\section*{Tunnelling oscillation and Stark effect of an inversion doublet}

\subsection*{Model and conventions}

An inversion doublet is the pair of levels formed by two mirror-image configurations of a molecule that are coupled by tunnelling. The configurations are represented by orthonormal states $|L\rangle$ and $|R\rangle$, and the motion is restricted to the space they span. Without a field both have the mean energy $E_0$. Their relative phase is chosen so that the tunnelling matrix element is $-A$, with $A>0$.

A static electric field of strength $F\ge 0$ points along a fixed axis and adds the energy $-dF$, where $d$ is the component of the dipole operator along that axis. We take $d$ to be diagonal in the two states, with the value $+\mu$ in $|L\rangle$ and $-\mu$ in $|R\rangle$, where $\mu>0$. Since $d$ is a laboratory component, any average over the rotational state is contained in $\mu$. The parameters $E_0$, $A$ and $\mu$ are taken to be independent of $F$. In the basis $(|L\rangle,|R\rangle)$ the Hamiltonian is
\begin{equation}
H=\begin{pmatrix}E_0-\varepsilon & -A\\ -A & E_0+\varepsilon\end{pmatrix},
\qquad \varepsilon=\mu F ,
\label{eq:H}
\end{equation}
and the state obeys $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$. The quantity $\varepsilon$ is called the bias, and $h=2\pi\hbar$.

\subsection*{Statement}

\paragraph{Levels.} The energies of the doublet are
\begin{equation}
E_\pm=E_0\pm W,\qquad W=\sqrt{A^2+\varepsilon^2},
\label{eq:levels}
\end{equation}
so the line joining them has the frequency $\nu=(E_+-E_-)/h=W/(\pi\hbar)$. At zero field this is $\nu_0=A/(\pi\hbar)$.

\paragraph{Tunnelling oscillation.} A molecule prepared in $|L\rangle$ at $t=0$ is found in $|R\rangle$ at time $t$ with the probability
\begin{equation}
P_{L\to R}(t)=\frac{A^2}{A^2+\varepsilon^2}\,
\sin^2\!\left(\frac{\sqrt{A^2+\varepsilon^2}\;t}{\hbar}\right).
\label{eq:P}
\end{equation}
At zero bias the transfer is complete, and it first occurs at
\begin{equation}
t_0=\frac{\pi}{2}\frac{\hbar}{A}=\frac{1}{2\nu_0},
\label{eq:t0}
\end{equation}
which is half the period of the zero-field line.

\paragraph{Stark effect.} The field raises the upper level by $S=W-A$ and lowers the lower level by the same amount. With the crossover field $F_c=A/\mu$, the shift is quadratic in weak fields and linear in strong fields:
\begin{equation}
S\simeq\frac{1}{2}\frac{(\mu F)^2}{A}\quad (F\ll F_c),
\qquad
S\simeq\mu F-A\quad (F\gg F_c).
\label{eq:limits}
\end{equation}

Equations \eqref{eq:levels} and \eqref{eq:P} are proved twice below. Equations \eqref{eq:t0} and \eqref{eq:limits}, with error bounds for the two limits, then follow from them.

\subsection*{First derivation: stationary states}

This route finds the energies first and builds the motion from them. The characteristic equation of \eqref{eq:H} is
\begin{equation}
\det(H-E)=(E-E_0)^2-\varepsilon^2-A^2=0 ,
\end{equation}
and its roots are the levels \eqref{eq:levels}. To obtain the eigenvectors, define a mixing angle by
\begin{equation}
\cos\theta=\frac{\varepsilon}{W},\qquad \sin\theta=\frac{A}{W},
\qquad 0<\theta\le\frac{\pi}{2}.
\end{equation}
The Hamiltonian becomes
\begin{equation}
H=E_0-W\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix}.
\end{equation}
By the subtraction formulas for sine and cosine, the matrix on the right leaves the column $(\cos\frac{\theta}{2},\sin\frac{\theta}{2})$ unchanged and reverses the sign of the column $(-\sin\frac{\theta}{2},\cos\frac{\theta}{2})$. The normalised eigenstates belonging to $E_-$ and $E_+$ are therefore
\begin{equation}
\begin{aligned}
|-\rangle&=\cos\tfrac{\theta}{2}\,|L\rangle+\sin\tfrac{\theta}{2}\,|R\rangle,\\
|+\rangle&=-\sin\tfrac{\theta}{2}\,|L\rangle+\cos\tfrac{\theta}{2}\,|R\rangle .
\end{aligned}
\label{eq:states}
\end{equation}
At zero field $\theta=\pi/2$, so the lower state is the symmetric combination and the upper state the antisymmetric one. As $F/F_c\to\infty$ the angle tends to zero, and the states tend to $|L\rangle$ and $|R\rangle$ respectively. The matrix element $\langle +|d|-\rangle=-\mu\sin\theta$ does not vanish, so the two levels are joined by an electric dipole line.

Inverting \eqref{eq:states} gives the initial state as $|L\rangle=\cos\frac{\theta}{2}\,|-\rangle-\sin\frac{\theta}{2}\,|+\rangle$. Because $H$ is constant, each eigenstate evolves by its own phase factor:
\begin{equation}
|\psi(t)\rangle=e^{-iE_0t/\hbar}
\left[\cos\tfrac{\theta}{2}\,e^{iWt/\hbar}|-\rangle
-\sin\tfrac{\theta}{2}\,e^{-iWt/\hbar}|+\rangle\right].
\end{equation}
Projection on $|R\rangle$, with $\langle R|-\rangle=\sin\frac{\theta}{2}$ and $\langle R|+\rangle=\cos\frac{\theta}{2}$, yields
\begin{equation}
\begin{aligned}
\langle R|\psi(t)\rangle
&=e^{-iE_0t/\hbar}\sin\tfrac{\theta}{2}\cos\tfrac{\theta}{2}
\left(e^{iWt/\hbar}-e^{-iWt/\hbar}\right)\\
&=i\,e^{-iE_0t/\hbar}\,\frac{A}{W}\,\sin\frac{Wt}{\hbar}.
\end{aligned}
\label{eq:amp}
\end{equation}
The squared modulus of this amplitude is \eqref{eq:P}. The oscillation is thus the beat between the two stationary states, and its depth $\sin^2\theta$ is fixed by their mixing.

\subsection*{Second derivation: sum over tunnelling histories}

This route finds the motion first, without eigenvectors or a characteristic equation, and reads the energies from it. Put $a=A/\hbar$ and $b=\varepsilon/\hbar$, and write
\begin{equation}
|\psi(t)\rangle=e^{-iE_0t/\hbar}\bigl[u(t)|L\rangle+v(t)|R\rangle\bigr].
\end{equation}
The Schr\"odinger equation becomes
\begin{equation}
\dot u=ibu+iav,\qquad \dot v=-ibv+iau,\qquad u(0)=1,\quad v(0)=0 .
\end{equation}
The integrating factors $e^{\mp ibt}$ turn this pair into the integral equations
\begin{equation}
\begin{aligned}
u(t)&=e^{ibt}+ia\int_0^t e^{ib(t-t')}\,v(t')\,dt',\\
v(t)&=ia\int_0^t e^{-ib(t-t')}\,u(t')\,dt' .
\end{aligned}
\end{equation}
Repeated substitution of each equation into the other generates a series in $a$. Its first term is $g_0=e^{ibt}$, and its term of order $n$ is
\begin{equation}
g_n(t)=(ia)^n\int_{0<t_1<\dots<t_n<t}
e^{ib(\tau_L-\tau_R)}\,dt_1\cdots dt_n .
\label{eq:gn}
\end{equation}
This is a sum over the histories that start in $L$ and change sides at the times $t_1,\dots,t_n$. Each hop contributes a factor $ia$, and $\tau_L$ and $\tau_R$ are the total times spent on the two sides. Histories with even $n$ end in $L$ and contribute to $u$; those with odd $n$ end in $R$ and contribute to $v$.

The integrand has unit modulus and the region of integration has the volume $t^n/n!$, so
\begin{equation}
|g_n(t)|\le\frac{(at)^n}{n!}.
\label{eq:bound}
\end{equation}
Likewise the remainder after $n$ substitutions is at most $(at)^n/n!$ times the largest value of $|u|$ or $|v|$ on $[0,t]$, and it tends to zero. The series therefore converges to the solution for every $a$, $b$ and $t\ge0$.

To sum it, take the Laplace transform $\hat g(s)=\int_0^\infty e^{-st}g(t)\,dt$ with $\operatorname{Re}s>a$. By \eqref{eq:bound} the sum of the moduli of the terms is at most $e^{at}$, so dominated convergence allows the series to be transformed term by term. Each $g_n$ is a convolution of $n+1$ phase factors, one for each stay between hops. A stay in $L$ transforms to $1/(s-ib)$ and a stay in $R$ to $1/(s+ib)$. A history with $2k$ hops has $k+1$ stays in $L$ and $k$ in $R$, and one with $2k+1$ hops has $k+1$ stays on each side. The convolution theorem gives
\begin{equation}
\hat g_{2k}=\frac{1}{s-ib}\left(\frac{-a^2}{s^2+b^2}\right)^{k},
\qquad
\hat g_{2k+1}=\frac{ia}{s^2+b^2}\left(\frac{-a^2}{s^2+b^2}\right)^{k}.
\end{equation}
Since $|s^2+b^2|=|s-ib|\,|s+ib|\ge(\operatorname{Re}s)^2>a^2$, both geometric series converge. With the abbreviation $w=\sqrt{a^2+b^2}$ their sums are
\begin{equation}
\hat u(s)=\frac{s+ib}{s^2+w^2},\qquad
\hat v(s)=\frac{ia}{s^2+w^2}.
\end{equation}
The transforms of $\cos wt$ and $\sin wt$ are $s/(s^2+w^2)$ and $w/(s^2+w^2)$. A continuous function of exponential order is determined by its transform, so
\begin{equation}
u(t)=\cos wt+i\,\frac{b}{w}\sin wt,\qquad
v(t)=i\,\frac{a}{w}\sin wt .
\label{eq:uv}
\end{equation}
As $\hbar w=W$, the probability $|v|^2$ is \eqref{eq:P}. The amplitude agrees with \eqref{eq:amp} in phase as well as in modulus.

The energies follow on separating the two frequencies in \eqref{eq:uv}:
\begin{equation}
\begin{aligned}
|\psi(t)\rangle&=e^{-i(E_0-W)t/\hbar}|\chi_-\rangle+e^{-i(E_0+W)t/\hbar}|\chi_+\rangle,\\
|\chi_\pm\rangle&=\frac12\left(1\mp\frac{b}{w}\right)|L\rangle\mp\frac{a}{2w}\,|R\rangle .
\end{aligned}
\end{equation}
The two exponentials are linearly independent functions of time, so the Schr\"odinger equation holds for each term separately: $H|\chi_\pm\rangle=(E_0\pm W)|\chi_\pm\rangle$. Neither vector vanishes, because $a>0$. A two-dimensional space has room for no further eigenvalue, which proves \eqref{eq:levels}.

\subsection*{Transfer time and limiting forms}

Since $\sin^2x=(1-\cos2x)/2$, the probability \eqref{eq:P} oscillates at the line frequency $\nu=W/(\pi\hbar)$. Its first maximum has the time and height
\begin{equation}
t_{\max}=\frac{\pi}{2}\frac{\hbar}{W}=\frac{1}{2\nu},\qquad
P_{\max}=\frac{1}{1+(F/F_c)^2}.
\label{eq:max}
\end{equation}
Setting $F=0$ gives $P_{\max}=1$ and proves \eqref{eq:t0}. A field makes the oscillation faster and shallower, and at $F=F_c$ the maximum transfer is one half.

The identity $W^2-A^2=\varepsilon^2$ gives $S=\varepsilon^2/(W+A)$ and $W-\varepsilon=A^2/(W+\varepsilon)$. Using $W\ge A$ in the first line below, and $W\ge\varepsilon>0$ in the second, we obtain
\begin{equation}
\begin{aligned}
0\le\frac{1}{2}\frac{\varepsilon^2}{A}-S&=\frac{1}{2}\frac{\varepsilon^4}{A(W+A)^2}\le\frac{1}{8}\frac{\varepsilon^4}{A^3},\\
0\le S-(\varepsilon-A)&=\frac{A^2}{W+\varepsilon}\le\frac{A^2}{2\varepsilon}.
\end{aligned}
\end{equation}
These inequalities prove \eqref{eq:limits} and bound the error of each form. The passage from one form to the other is measured by the local exponent
\begin{equation}
p=\frac{d\ln S}{d\ln F}=\frac{\varepsilon^2}{W(W-A)}=1+\frac{A}{W},
\label{eq:p}
\end{equation}
which falls monotonically from two at vanishing field to one as $F/F_c\to\infty$.

The mean dipole moments of the states \eqref{eq:states} are
\begin{equation}
\langle d\rangle_\pm=\mp\mu\cos\theta=\mp\frac{\mu\varepsilon}{W}
=-\frac{\partial E_\pm}{\partial F},
\qquad\text{so that}\qquad
P_{\max}+\frac{\langle d\rangle_\pm^2}{\mu^2}=1 .
\end{equation}
The same mixing angle thus governs both effects. In the quadratic regime the dipole grows in proportion to the field and the transfer is nearly complete. In the linear regime the dipole saturates and the transfer is suppressed.

\subsection*{What each route assumes}

Both routes rest on the premises of \eqref{eq:H}: a closed system of two orthonormal states, a field constant in strength and direction, and field-independent $E_0$, $A$ and $\mu$. Equation \eqref{eq:P} requires in addition the initial state $|L\rangle$. Neither route restricts the ratio $\varepsilon/A$.

The first route uses the spectral theorem for a Hermitian matrix, which supplies a complete orthonormal pair of eigenstates. The constancy of $H$ enters when each of them is given the phase factor $e^{-iE_\pm t/\hbar}$. The levels are obtained without reference to an initial state, and the probability is deduced from them.

The second route uses the convergence of the iterated integral equations, the convolution theorem and the uniqueness of the Laplace transform. The reality of the bias gives the unit modulus behind \eqref{eq:bound}. The constancy of $\varepsilon$ makes the factor for a stay depend on its duration alone, and that of $A$ gives every hop the same factor $ia$; together they make \eqref{eq:gn} a convolution. Here the levels are deduced from the motion. Although the series is in powers of $A$, no weak tunnelling is assumed, because all orders are summed. Stopping at one hop would give $g_1=i(a/b)\sin bt$, with an error that \eqref{eq:bound} limits to $|v-g_1|\le\sinh at-at$.

\subsection*{A model doublet in a Stark decelerator}

Take a model molecule standing in for ND$_3$, with an assumed zero-field line at $\nu_0=$ 1.6 GHz and an assumed dipole component $\mu=$ 0.75 D. All numbers that follow belong to this model. Its tunnelling element is $A/h=$ 0.800 GHz, its transfer time is $t_0=$ 313 ps, and its crossover field is $F_c=$ 2.12 kV/cm. Equations \eqref{eq:levels}, \eqref{eq:max} and \eqref{eq:p} give the following values at four chosen fields.

\begin{center}
\begin{tabular}{cccccc}
\hline
$F$ (kV/cm) & $S/h$ (GHz) & $p$ & $\nu$ (GHz) & $t_{\max}$ (ps) & $P_{\max}$\\
\hline
0.5 & 0.0220 & 1.97 & 1.64 & 304 & 0.947\\
2 & 0.300 & 1.73 & 2.20 & 227 & 0.529\\
10 & 3.06 & 1.21 & 7.72 & 64.8 & 0.0430\\
100 & 37.0 & 1.02 & 75.5 & 6.62 & 4.49 × 10⁻⁴\\
\hline
\end{tabular}
\end{center}

At 0.5 kV/cm the quadratic form exceeds the shift by 1.4 per cent. At 100 kV/cm it is too large by a factor of 24.1, whereas the linear form falls short by 0.023 per cent.

How does the shift pass from one limiting form to the other? The figure shows $S/h$ against the field for $\nu_0=$ 1.6 GHz and $\mu=$ 0.75 D, together with the quadratic form, which lies above it, and the linear form, which lies below. The exact curve follows the parabola in weak fields, has visibly left it at $F_c=$ 2.12 kV/cm, where the linear form only passes through zero, and then slowly approaches the straight line.

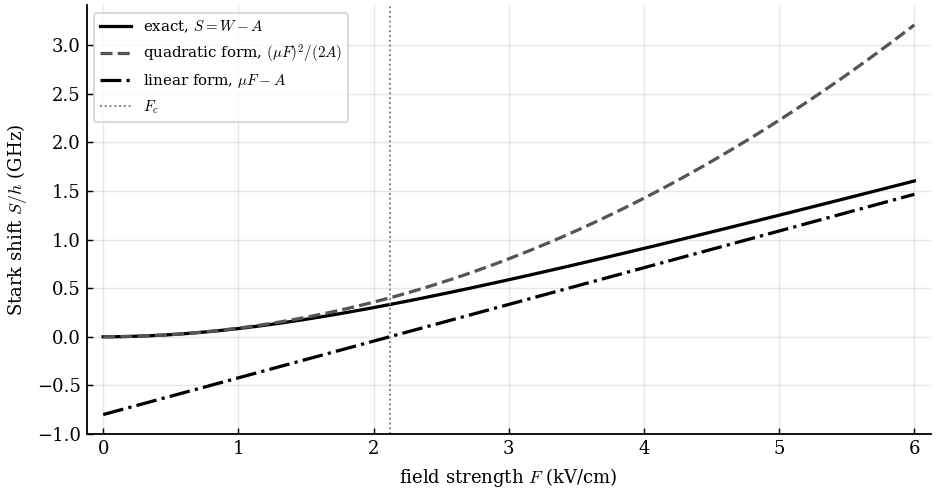

For the deceleration we add two premises: the centre of mass moves classically through a static field of fixed direction and varying strength, and the internal state follows $|+\rangle$ adiabatically. Then $E_+$ acts as a potential energy. It increases with $F$, so a molecule moving from zero field to a field $F$ loses the kinetic energy $S(F)$. For a mass of 20 amu and an initial speed of 300 m/s, the kinetic energy is 9.33 meV. One climb to 100 kV/cm removes 0.153 meV, or 1.64 per cent of it, and lowers the speed by 2.47 m/s.